**Appendix: Rollover of a capillary thermal flow sensor**

A capillary thermal flow sensor reports the temperature difference between two detectors placed symmetrically about a heater. This appendix derives that difference as a function of mass flow. It proves that the signal has a single maximum, so that every smaller positive reading belongs to two different flows.

**1. Premises and conventions**

The capillary lies along x and extends far in both directions. Gas flows towards +x at the steady mass flow m > 0. The heater delivers the power Q > 0 at the point x = 0, and the detectors sit at x = −l and x = +l. The following premises are used.

(i) Gas and wall have the same temperature at each x. Their common excess over the surroundings is θ(x), and the arriving gas has the temperature of the surroundings.

(ii) The gas is ideal, does not react or condense, and has a constant specific heat cp at constant pressure. Changes of its kinetic energy are left out, so it carries the enthalpy flow m cp θ, counted from the temperature of the surroundings.

(iii) Axial conduction in wall and gas together carries the heat flow −K dθ/dx. The constant K is an axial conductance times length, with the unit W m/K.

(iv) Each unit length loses the heat Hθ per unit time to the surroundings, with constant H > 0 in W/(m K).

(v) θ tends to zero far from the heater on both sides.

The signal is ΔT = θ(l) − θ(−l), downstream minus upstream.

**2. Energy balance**

The total axial energy flow is

J(x) = m cp θ − K dθ/dx.  (1)

In the steady state, the energy flow leaving a short section equals the flow entering it, minus the loss through its side. Away from the heater this gives dJ/dx = −Hθ, or

K d²θ/dx² − m cp dθ/dx − Hθ = 0.  (2)

At x = 0 the temperature is continuous, because a jump would require an infinite conductive flow. The heater raises J by Q there. The enthalpy term in (1) is continuous along with θ, so the whole step lies in the conductive term:

K [θ′(0−) − θ′(0+)] = Q.  (3)

**3. Temperature profile**

Inserting θ = exp(λx) into (2) gives Kλ² − m cp λ − H = 0. Its roots are λ = a + b and λ = a − b, with

a = (m cp/K)/2,  b = √(a² + H/K).  (4)

Since H > 0, b exceeds a, so the first root is positive and the second is negative. Premise (v) therefore selects the first root upstream and the second downstream:

θ(x) = θ₀ exp[(a + b)x] for x ≤ 0,
θ(x) = θ₀ exp[(a − b)x] for x ≥ 0.  (5)

The common factor θ₀ makes θ continuous. The slopes at the heater are (a + b)θ₀ and (a − b)θ₀. Condition (3) becomes 2Kbθ₀ = Q, hence

θ₀ = Q/(2Kb).  (6)

The total side loss confirms this amplitude. Integrating Hθ over the capillary gives

Hθ₀ [1/(b + a) + 1/(b − a)] = 2Hbθ₀/(b² − a²) = 2Kbθ₀ = Q,

where b² − a² = H/K was used. All the heater power leaves through the side of the capillary.

**4. The signal**

Equations (5) and (6) give

ΔT = [Q/(2Kb)] {exp[(a − b)l] − exp[−(a + b)l]}.

Taking out exp(−bl) leaves exp(al) − exp(−al) = 2 sinh(al), so that

ΔT = Q exp(−bl) sinh(al)/(Kb).  (7)

Three dimensionless quantities simplify the analysis:

u = al = (m cp l/K)/2,  β = l√(H/K),  w = bl = √(u² + β²).

Here u is proportional to the flow, while β does not depend on the flow. Equation (7) then reads

ΔT = (Ql/K) f(u),  f(u) = exp(−w) sinh(u)/w.  (8)

**5. Low flow**

For u → 0, w tends to β and sinh(u) tends to u. The leading term of (8) is (Ql/K) u exp(−β)/β. In the original quantities this is

ΔT ≈ S m,  S = Q cp l exp(−β)/[2√(HK³)].  (9)

The first departure from this line follows from the expansions

w = β + u²/(2β) + …,
exp(−w) = exp(−β)[1 − u²/(2β) + …],
1/w = (1/β)[1 − u²/(2β²) + …],
sinh(u) = u[1 + u²/6 + …].

Multiplying the last three and collecting the terms in u² gives

ΔT = S m [1 + u²(β² − 3β − 3)/(6β²) + …].  (10)

The correction is negative for β <  3.79 , the positive root of β² − 3β − 3 = 0, and positive for larger β. At equality the cubic term of the signal vanishes. The value of β thus determines whether the signal first bends below or above its initial tangent.

**6. High flow**

Multiplying (7) by m cp = 2Ka gives

m cp ΔT = Q (a/b) {exp[−(b − a)l] − exp[−(b + a)l]}.  (11)

From b² − a² = H/K it follows that b − a = (H/K)/(b + a), which tends to zero as m grows. The ratio a/b tends to 1, the first exponential to 1 and the second to 0. Therefore

ΔT → Q/(m cp) in the sense that m cp ΔT/Q → 1 as m → ∞.  (12)

In this limit the upstream excess vanishes faster than the downstream one, and the heater power divided by the heat capacity flow gives the downstream excess. The signal falls inversely with m because the same power is spread over more gas.

The leading correction comes from (b − a)l ≈ Hl/(2Ka) = Hl/(m cp). The factor a/b differs from 1 only at second order in the inverse flow, and the second exponential is exponentially small. Thus

ΔT = [Q/(m cp)] [1 − Hl/(m cp) + …].  (13)

Equation (11) also provides a bound at every positive flow. Both a/b and the difference in braces are less than 1, so ΔT < Q/(m cp).

**7. One maximum**

The function f is positive for u > 0 and tends to zero at both ends of the flow range, so it has a maximum. Its logarithmic derivative shows that there is just one. Since dw/du = u/w,

g(u) = d ln f/du = coth(u) − u/w − u/w².  (14)

As u → 0, g tends to +∞. For large u, consider the product

u g = u[coth(u) − 1] + u(1 − u/w) − u²/w².

The first term tends to zero exponentially. The second equals uβ²/[w(w + u)] and also tends to zero. The third tends to −1. Hence g is negative at sufficiently large u, and it has at least one zero.

To exclude further zeros, differentiate (14):

g′(u) = −1/sinh²(u) − β²/w³ − (β² − u²)/w⁴.  (15)

At a zero of g, coth(u) = u(1 + w)/w². Using 1/sinh²(u) = coth²(u) − 1 in (15) gives

−w⁴g′ = u²(1 + w)² − w⁴ + β²w + β² − u².

Substituting u² = w² − β² reduces this to

−w⁴g′ = 2w³ − β²(w² + w − 1).  (16)

If w² + w − 1 ≤ 0, the right side is positive. If w² + w − 1 > 0, an upper bound on β² is needed. Because coth(u) > 1, the condition g = 0 implies u(1 + w) > w². Squaring and substituting u² = w² − β² gives

β² < w²(1 + 2w)/(1 + w)².

With this bound, the right side of (16) is greater than

[w²/(1 + w)²] [2w(1 + w)² − (1 + 2w)(w² + w − 1)]
= w²(w² + 3w + 1)/(1 + w)² > 0.

So g′ < 0 at every zero of g. A continuous function that crosses zero downwards at each of its zeros cannot have two of them, since it would have to cross upwards in between. The signal therefore rises strictly up to one flow m* and falls strictly beyond it. With u* the zero of g,

m* = 2(K/cp)u*/l,  coth(u*) = u*(1 + w*)/w*²,  w* = √(u*² + β²).  (17)

The value u* depends on β alone. The heater power changes the height of the maximum but leaves its flow unchanged. Every reading between zero and the maximum occurs at exactly two flows, one on each side of m*.

The side loss is essential to the rising branch. Letting H → 0 at fixed m > 0 in (8) gives w → u and

f → exp(−u) sinh(u)/u = ∫₀¹ exp(−2su) ds.

The integrand decreases with u for every s > 0, so this limiting signal falls throughout the range of positive flow.

**8. Illustration: tungsten hexafluoride in a heated controller**

Consider a model gas with the molecular mass of WF₆, 297.83 amu, and an assumed molar heat capacity of 120 J/(mol K). Dividing the molar heat capacity by the molar mass gives cp = 403 J/(kg K). The controller body and the arriving gas are at 330 K. The model capillary has the assumed values K = 3 × 10⁻⁶ W m/K and H = 0.03 W/(m K). The detectors are at l = 5 mm on either side of the heater, which delivers Q = 20 mW. All the results below belong to this model.

The dimensionless detector distance is β = 0.500. At zero flow, (6) gives a heater excess of 33.3 K, so the heated point is at 363 K.

Solving (17) gives u* = 0.645. The rollover flow and the greatest signal are

m* = 1.92 mg/s,  ΔT(m*) = 12.5 K.

Now let the flow through the capillary be 0.6 mg/s, which is below m*. Equation (7) gives ΔT = 7.32 K. The tangent (9) would give 8.15 K, so the signal is already 10.2 percent below the line.

The second solution of (7) with the same ΔT lies beyond the maximum, at m = 6.10 mg/s. There the high-flow expression Q/(m cp) gives 8.13 K, above the actual signal as the bound in Section 6 requires. A controller that converts the signal to flow on the rising branch reports 0.6 mg/s in both cases, although the second flow is 10.2 times the first.

Solving (7) for the two flows that share one reading is illustrated by the plot of ΔT against m for the model gas, with K = 3 × 10⁻⁶ W m/K, H = 0.03 W/(m K), l = 5 mm and Q = 20 mW held fixed. The signal rises steeply to its single maximum at m* and falls more gradually beyond it. The two marked points, at 0.6 mg/s and 6.10 mg/s, lie on opposite sides of m* at the same height of 7.32 K.

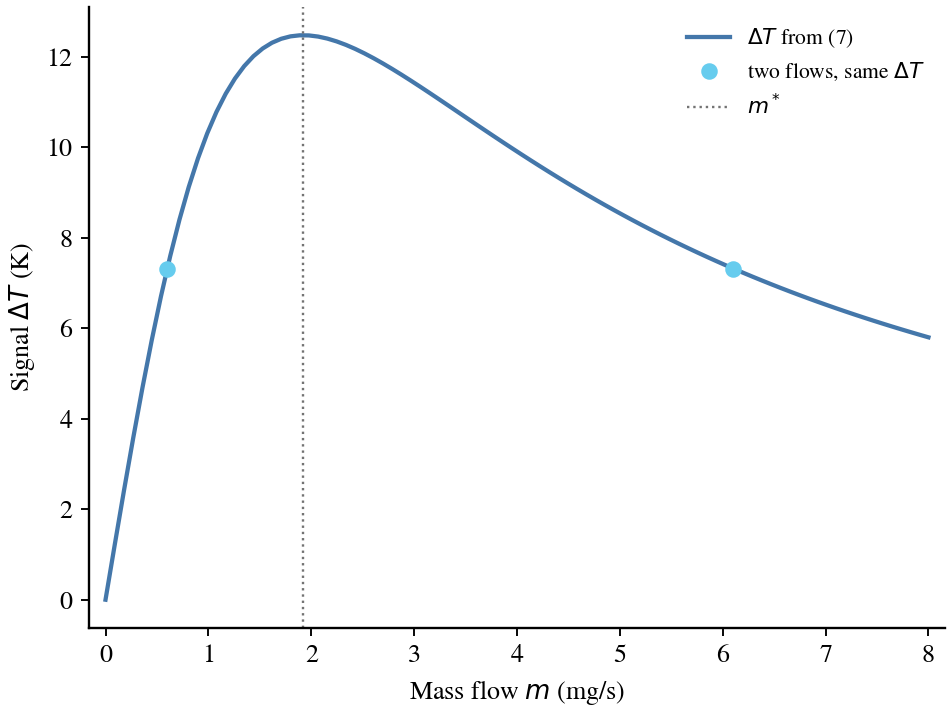

